# Margin comments on the energy balance at an absorbing front medium

**The statement under comment.** A plane wave in medium 1 meets medium 2 at normal incidence. The time factor is $e^{-i\omega t}$, the complex indices are $N_j=n_j+ik_j$ with $n_j>0$ and $k_j\ge 0$, and both media are linear, isotropic, local and nonmagnetic. Medium 2 is so deep that no wave returns from it. With the amplitude ratios $r$ and $t$ of the electric field taken at the interface, define $R=|r|^2$ and $T=(n_2/n_1)|t|^2$. Then

$$T = 1-R+\frac{2k_1}{n_1}\,\mathrm{Im}\,r ,$$

so $R+T=1$ holds if and only if $k_1\,\mathrm{Im}\,r=0$. The assumption examined here is that the interface is sharp: nothing lies between the plane where $r$ is taken and the plane where $t$ is taken.

**On "flux".** Let $q=\omega/c$, with $c$ the speed of light in vacuum, and let $h$ be the magnetic field multiplied by the vacuum impedance, so that $h$ has the unit of $E$. For propagation along $z$, Maxwell's equations become

$$\frac{dE}{dz}=iq\,h,\qquad \frac{dh}{dz}=iq\,\varepsilon E,\qquad \varepsilon=N^2 .$$

A forward wave has $h=NE$ and a backward wave has $h=-NE$. The time-averaged flux is proportional to $\mathrm{Re}(Eh^*)$. For an incident wave of unit amplitude at $z=0$, taken alone, this equals $n_1$. The normalised net flux is therefore

$$s(z)=\frac{\mathrm{Re}(Eh^*)}{n_1}.$$

**On the extra term.** Just in front of the interface, $E=1+r$ and $h=N_1(1-r)$. Hence

$$n_1 s=\mathrm{Re}\left[N_1^*(1+r)(1-r^*)\right]
=\mathrm{Re}\left[(n_1-ik_1)(1-|r|^2+2i\,\mathrm{Im}\,r)\right].$$

The product of $-ik_1$ and $2i\,\mathrm{Im}\,r$ is real and equals $2k_1\,\mathrm{Im}\,r$. This gives

$$s(0^-)=1-R+\frac{2k_1}{n_1}\,\mathrm{Im}\,r .$$

The last term comes from the cross products of incident and reflected fields. $R$ and $T$ are each the flux of one wave taken alone, so their sum leaves this term out. Energy is conserved whether or not $R+T$ equals 1.

**On the sign.** For the sharp interface, continuity of $E$ and $h$ gives

$$r_0=\frac{N_1-N_2}{N_1+N_2},\qquad t_0=1+r_0=\frac{2N_1}{N_1+N_2},\qquad
\mathrm{Im}\,r_0=\frac{2(k_1n_2-n_1k_2)}{|N_1+N_2|^2}.$$

With $k_1>0$, the sum $R+T$ lies below 1 when $k_2/n_2>k_1/n_1$ and above 1 when the inequality is reversed. With the time factor $e^{+i\omega t}$, every index and amplitude is replaced by its complex conjugate. The extra term then reads $-2(k_1/n_1)\,\mathrm{Im}\,r$, with $k_1$ still positive, and its value is unchanged.

**Where sharpness enters.** The derivation needs one more step, from $s(0^-)$ to $T$. At a sharp interface $E$ and $h$ have the same values on both sides, so $s(0^-)=s(0^+)=T$. Now put a layer of permittivity $\varepsilon_s=\varepsilon'+i\varepsilon''$ in $0<z<d$. The reflected amplitude $r$ is still taken at $z=0$, while the transmitted amplitude becomes $t_d=E(d)$, and $T=(n_2/n_1)|t_d|^2=s(d)$. The two fluxes now belong to different planes.

**What happens between the planes.** Differentiate the flux and insert Maxwell's equations:

$$n_1\frac{ds}{dz}=\mathrm{Re}\left(iq|h|^2-iq\,\varepsilon_s^*|E|^2\right)=-q\,\varepsilon''|E|^2 .$$

Integration across the layer gives, for any thickness,

$$T=1-R+\frac{2k_1}{n_1}\,\mathrm{Im}\,r-A,\qquad
A=\frac{q}{n_1}\int_0^d \varepsilon''\,|E|^2\,dz .$$

If $\varepsilon''=0$, then $A=0$ and the original relation survives, although $r$ and $t_d$ both depend on the layer. The flux step thus requires that no net power be lost between the two planes; sharpness is sufficient for this but not necessary.

**The first correction.** Maxwell's equations show that $E$ changes across the layer by an amount of order $qd$. The integral for $A$ already carries one factor $qd$, so to first order the field in it may be replaced by the sharp-interface value $t_0$:

$$A_1=\frac{qd\,\varepsilon''}{n_1}|t_0|^2,\qquad \frac{A_1}{T_0}=\frac{qd\,\varepsilon''}{n_2},$$

where $T_0=(n_2/n_1)|t_0|^2$. The ratio does not contain $k_1$. The correction therefore also appears in front of a transparent medium 1, where the interference term vanishes.

**Why $A_1$ is not the drop in $T$.** The layer also changes the reflection. Stepping back from $z=d$ to $z=0$ to first order,

$$E(0)=t_d(1-iqdN_2),\qquad h(0)=t_d(N_2-iqd\,\varepsilon_s).$$

In front, $E(0)=1+r$ and $h(0)=N_1(1-r)$, so $N_1E(0)+h(0)=2N_1$. Solving for $t_d$, and then using $r=E(0)-1$, gives

$$t_d=t_0\left[1+iqd\,\frac{N_1N_2+\varepsilon_s}{N_1+N_2}\right],\qquad
\delta r=\frac{2iqd\,N_1(\varepsilon_s-N_2^2)}{(N_1+N_2)^2}.$$

The first-order changes of the two ratios are

$$\delta R=2\,\mathrm{Re}(r_0^*\,\delta r),\qquad
\delta T=-2qd\,T_0\,\mathrm{Im}\,\frac{N_1N_2+\varepsilon_s}{N_1+N_2}.$$

They satisfy

$$\delta R+\delta T=\frac{2k_1}{n_1}\,\mathrm{Im}\,\delta r-A_1 .$$

Thus $A_1$ measures the failure of the balance, while $\delta T$ measures the change in transmission when the layer is inserted between fixed media.

**A check to all orders in $d$.** With $N_s^2=\varepsilon_s$ and $\xi=N_sq(d-z)$, the field in the layer is

$$E=t_d\left(\cos\xi-\frac{iN_2}{N_s}\sin\xi\right),\qquad
h=t_d\left(N_2\cos\xi-iN_s\sin\xi\right).$$

Write $a$ and $b$ for the two brackets at $z=0$. The front conditions then give

$$t_d=\frac{2N_1}{N_1a+b},\qquad r=\frac{N_1a-b}{N_1a+b}.$$

These formulas, together with the integral for $A$, provide the layer values in the table below.

**The size at a contact.** Take light of vacuum wavelength 500 nm inside a model absorbing semiconductor, reaching a model metal contact. The assumed indices are $n_1=$ 4.3, $k_1=$ 0.07, $n_2=$ 0.8 and $k_2=$ 6. The lossy layer between them has an assumed thickness of 1 nm and assumed permittivity parts $\varepsilon'=$ 5 and $\varepsilon''=$ 10. All results below belong to this model.

| Quantity | Sharp interface | With layer |
|---|---:|---:|
| $R$ | 0.7544 | 0.7307 |
| $T$ | 0.2190 | 0.2073 |
| $2(k_1/n_1)\,\mathrm{Im}\,r$ | -0.0267 | -0.0269 |
| $A$ | 0 | 0.0351 |
| $R+T$ | 0.9733 | 0.9380 |

The first-order formula gives $A_1=$ 0.0344, and its ratio to the integrated loss is 0.981. The correction is larger in magnitude than the interference term that it accompanies. Both lower $R+T$ in this model.

**Where the absorbed power comes from.** To first order, inserting the layer changes $R$ by -0.0230, $T$ by -0.0117 and the interference term by -0.0003. The transmission falls by 5.4 percent of $T_0$, whereas $A_1$ amounts to 16 percent of $T_0$. Most of the power absorbed in the layer is matched by the reduction in $R$.

**The thickness at which the two terms are equal.** Setting $A_1$ equal to the magnitude of the sharp-interface interference term, for $n_1k_2>k_1n_2$, gives

$$d_*=\frac{k_1(n_1k_2-k_1n_2)}{q\,\varepsilon''\,|N_1|^2}.$$

The factor $|N_1+N_2|^2$ has cancelled, because it divides both $|t_0|^2$ and $\mathrm{Im}\,r_0$. In the model, $d_*=$ 0.78 nm, which is less than the assumed layer thickness.

How thick must the layer be before its loss matches the interference term? The plot shows $A$, obtained from the all-orders balance, and $A_1$ against $d$, with the wavelength held at 500 nm, $\varepsilon_s=$ 5 + 10$i$ and the indices of both media as in the model. The first-order line reaches the magnitude of the sharp-interface interference term at $d_*$, and the full loss stays close to that line.

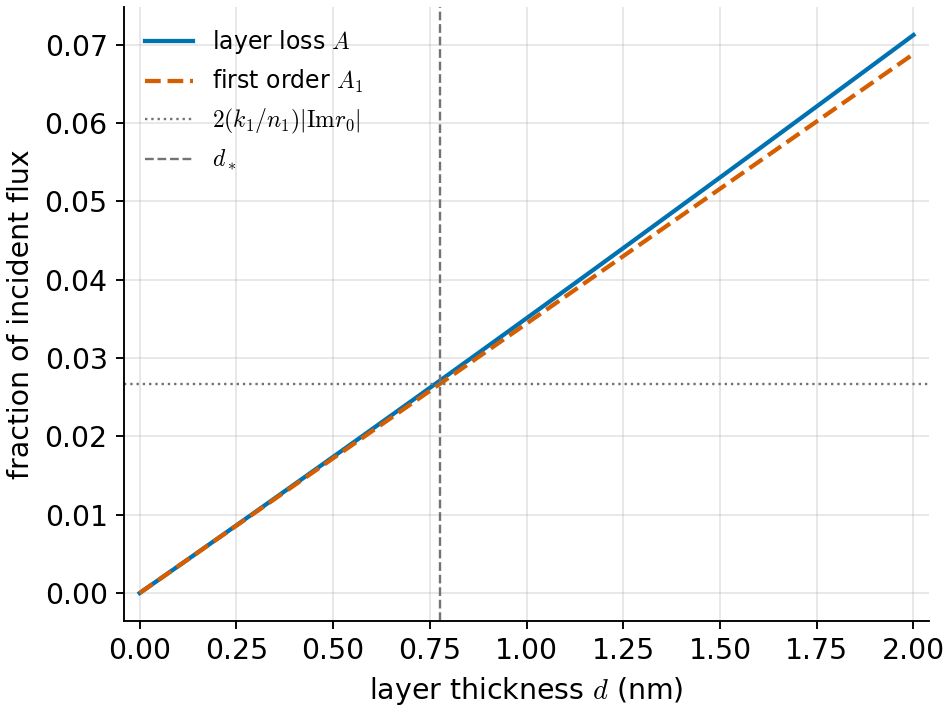

**What an overlooked layer does to $k_1$.** Suppose $R$, $T$, $n_1$ and $\mathrm{Im}\,r$ are known for the layered contact, and the sharp-interface relation is solved for the extinction coefficient. The outcome is

$$k_{\mathrm{app}}=\frac{n_1(R+T-1)}{2\,\mathrm{Im}\,r}=k_1-\frac{n_1A}{2\,\mathrm{Im}\,r}.$$

Since $\mathrm{Im}\,r<0$ here, the layer loss raises the apparent value. The model gives $k_{\mathrm{app}}=$ 0.161, more than twice the $k_1$ put in. Adding $A$ to $R+T$ before solving restores $k_1$.